# Trimethylindium diffusivity in an NH₃/N₂ carrier

## Problem

During InGaN growth, trimethylindium (TMIn, index $i$) diffuses to the wafer through a gas film of NH₃ (index $A$) and N₂ (index $B$). The film is a model with these premises:

- The gas is ideal, with uniform temperature and pressure. Thermal diffusion is left out.
- TMIn, NH₃ and N₂ are the only species, and they do not react inside the film.
- The wafer consumes every TMIn molecule that reaches it, so the TMIn mole fraction there is zero.
- NH₃ and N₂ each have zero flux.
- The state is steady and one-dimensional.

The coordinate $z$ runs from the outer edge of the film ($z=0$) to the wafer ($z=\delta$). Molar fluxes $N$ are positive towards the wafer. The carrier fractions $y_A$ and $y_B$ are mole fractions within the carrier alone, taken at $z=0$, so that $y_A+y_B=1$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 800 K | given |
| Pressure $p$ | 200 Torr | given |
| TMIn mole fraction at the outer edge, $x_0$ | 5 × 10⁻⁵ | given |
| NH₃ fraction of the carrier, $y_A$, mixture 1 | 0.6 | given |
| NH₃ fraction of the carrier, $y_A$, mixture 2 | 0.3 | given |
| Binary diffusivity TMIn–NH₃, $D_{iA}$, at $T$ and $p$ | 2.0 cm²/s | assumed |
| Binary diffusivity TMIn–N₂, $D_{iB}$, at $T$ and $p$ | 1.5 cm²/s | assumed |
| Film thickness $\delta$, both mixtures | 5 mm | assumed |

Find:

1. the effective diffusivity $D_i$ of TMIn in mixture 1;
2. the TMIn flux to the wafer;
3. the error made by averaging the binary diffusivities linearly;
4. the TMIn mole fraction that keeps the flux unchanged in mixture 2.

## Solution

### Step 1: from Stefan–Maxwell to Fick

Under the stated premises the Stefan–Maxwell equation for TMIn is

$$\frac{dx_i}{dz}=\sum_{j=A,B}\frac{x_iN_j-x_jN_i}{c\,D_{ij}},\qquad c=\frac{p}{RT},$$

where $c$ is the total molar concentration. Setting $N_A=N_B=0$ leaves

$$\frac{dx_i}{dz}=-\frac{N_i}{c}\left(\frac{x_A}{D_{iA}}+\frac{x_B}{D_{iB}}\right).$$

This has the form of Fick's law, but its coefficient contains the local mole fractions $x_A$ and $x_B$. The next task is to find how much they vary across the film.

In the Stefan–Maxwell equation for carrier $j$, the term that couples NH₃ to N₂ vanishes because both carrier fluxes are zero. With $D_{ji}=D_{ij}$,

$$\frac{dx_j}{dz}=\frac{x_jN_i}{c\,D_{ij}}.$$

In the steady state without gas-phase reaction, $N_i$ does not depend on $z$. At the outer edge $x_j(0)=(1-x_0)y_j$, so integration gives

$$x_j(z)=(1-x_0)\,y_j\,\exp\!\left(\frac{q}{D_{ij}}\frac{z}{\delta}\right),\qquad q=\frac{N_i\delta}{c}.$$

At the wafer $x_i=0$, and the carrier mole fractions must add up to one:

$$(1-x_0)\left(y_A e^{q/D_{iA}}+y_B e^{q/D_{iB}}\right)=1.$$

For $x_0\ll1$ the exponents are small. Expanding to first order gives

$$q\left(\frac{y_A}{D_{iA}}+\frac{y_B}{D_{iB}}\right)=x_0 .$$

Thus $q/D_{ij}$ is of order $x_0$, and each $x_j$ differs from $y_j$ by a relative amount of order $x_0$. To leading order the carrier composition is uniform, and $x_j$ may be replaced by $y_j$ in the TMIn equation:

$$\boxed{N_i=-c\,D_i\frac{dx_i}{dz},\qquad \frac{1}{D_i}=\frac{y_A}{D_{iA}}+\frac{y_B}{D_{iB}}}$$

The reciprocals add because each carrier exerts its own drag on TMIn, in proportion to $y_j/D_{ij}$, and the drags sum.

### Step 2: effective diffusivity

For mixture 1, $y_B=1-y_A$ = 0.4. The two drag terms are

- NH₃: 0.6 / (2.0 cm²/s) = 0.300 s/cm²
- N₂: 0.4 / (1.5 cm²/s) = 0.267 s/cm²

Their sum is 0.567 s/cm², and its reciprocal is

**$D_i$ = 1.765 cm²/s.**

### Step 3: flux to the wafer

Since $N_i$, $c$ and $D_i$ are constant across the film, $x_i$ falls linearly from $x_0$ to zero. Its gradient is $-x_0/\delta$, and therefore

$$N_i=\frac{c\,D_i\,x_0}{\delta}.$$

The total concentration is $c=p/(RT)$ = 4.01 mol/m³. In SI units $D_i$ = 1.76 × 10⁻⁴ m²/s and $\delta$ = 0.00500 m. The units combine as (mol/m³)(m²/s)/m = mol/(m² s), which gives

**$N_i$ = 7.07 × 10⁻⁶ mol/(m² s).**

Multiplying by the Avogadro constant and converting the area gives 4.26 × 10¹⁴ molecules/(cm² s).

### Step 4: error of the linear average

The linear average is $D_{\rm lin}=y_AD_{iA}+y_BD_{iB}$. Subtracting $D_i$ over a common denominator gives

$$D_{\rm lin}-D_i=\frac{y_Ay_B\,(D_{iA}-D_{iB})^2}{y_BD_{iA}+y_AD_{iB}}\ \ge 0 .$$

The linear average therefore overestimates the diffusivity whenever both carriers are present and their binary diffusivities differ. Here $D_{\rm lin}$ = 1.800 cm²/s, which is **2 % too high**. The flux is proportional to the diffusivity, so it would be too high by the same percentage.

$y_A$, the NH₃ fraction of the carrier, is varied from pure N₂ to pure NH₃ in the figure, which compares $D_i$ with $D_{\rm lin}$ at fixed $D_{iA}$ = 2.0 cm²/s and $D_{iB}$ = 1.5 cm²/s. The two curves meet at the pure carriers, and between them the linear average lies slightly above the effective diffusivity.

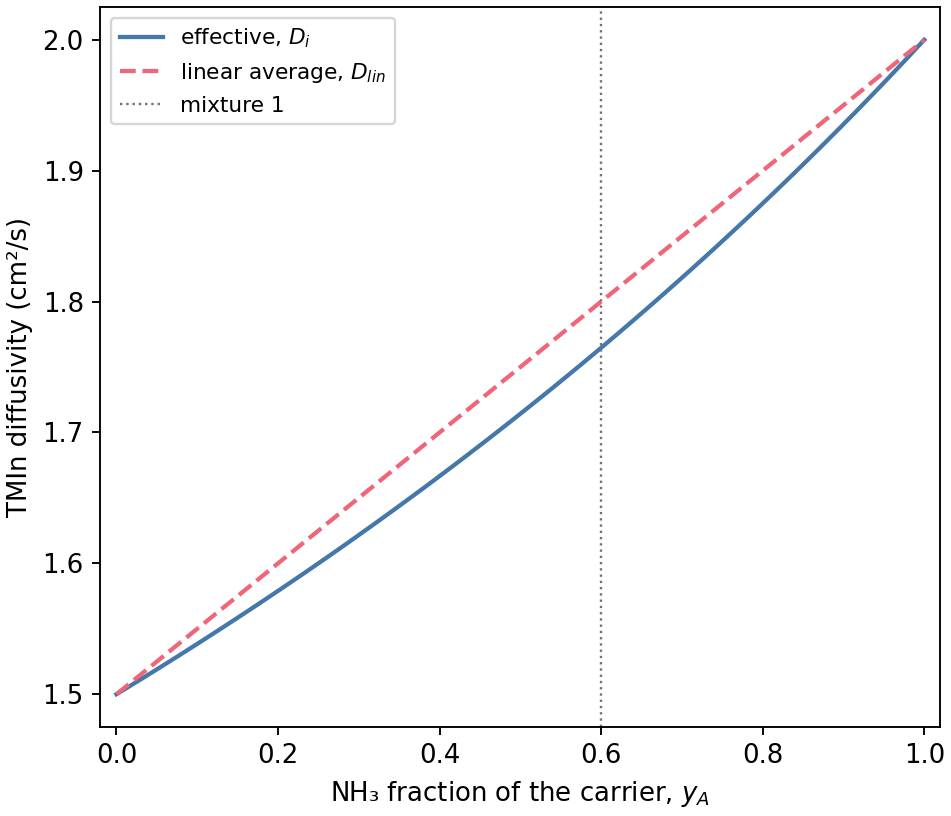

### Step 5: changing the carrier

Mixture 2 has the same $T$, $p$ and $\delta$, and hence the same $c$ and the same binary diffusivities. With $y_A$ = 0.3 and $y_B$ = 0.7, the boxed formula gives $D_i'$ = 1.622 cm²/s.

At unchanged $x_0$ the flux would fall by 8.11 %, because N₂, the carrier with the smaller assumed binary diffusivity, now has the larger share. Keeping $D_i x_0$ constant restores the flux:

$$x_0'=x_0\,\frac{D_i}{D_i'}.$$

**The required TMIn mole fraction is $x_0'$ = 5.44 × 10⁻⁵.**

### Step 6: check of the dilute limit

The wafer condition from Step 1 can be solved for $q$ without expanding the exponentials. For mixture 1, the resulting flux exceeds the dilute result by a fraction 2.4 × 10⁻⁵, which is smaller than $x_0$ itself.

The same solution gives the change in carrier composition. At the wafer $x_i=0$, so the NH₃ fraction of the carrier there equals $x_A(\delta)$. Relative to its value at the outer edge it changes by

$$(1-x_0)\,e^{q/D_{iA}}-1\simeq x_0\left(\frac{D_i}{D_{iA}}-1\right),$$

which is −5.9 × 10⁻⁶. For the stated model, both numbers confirm that the carrier composition can be held fixed when $D_i$ is calculated.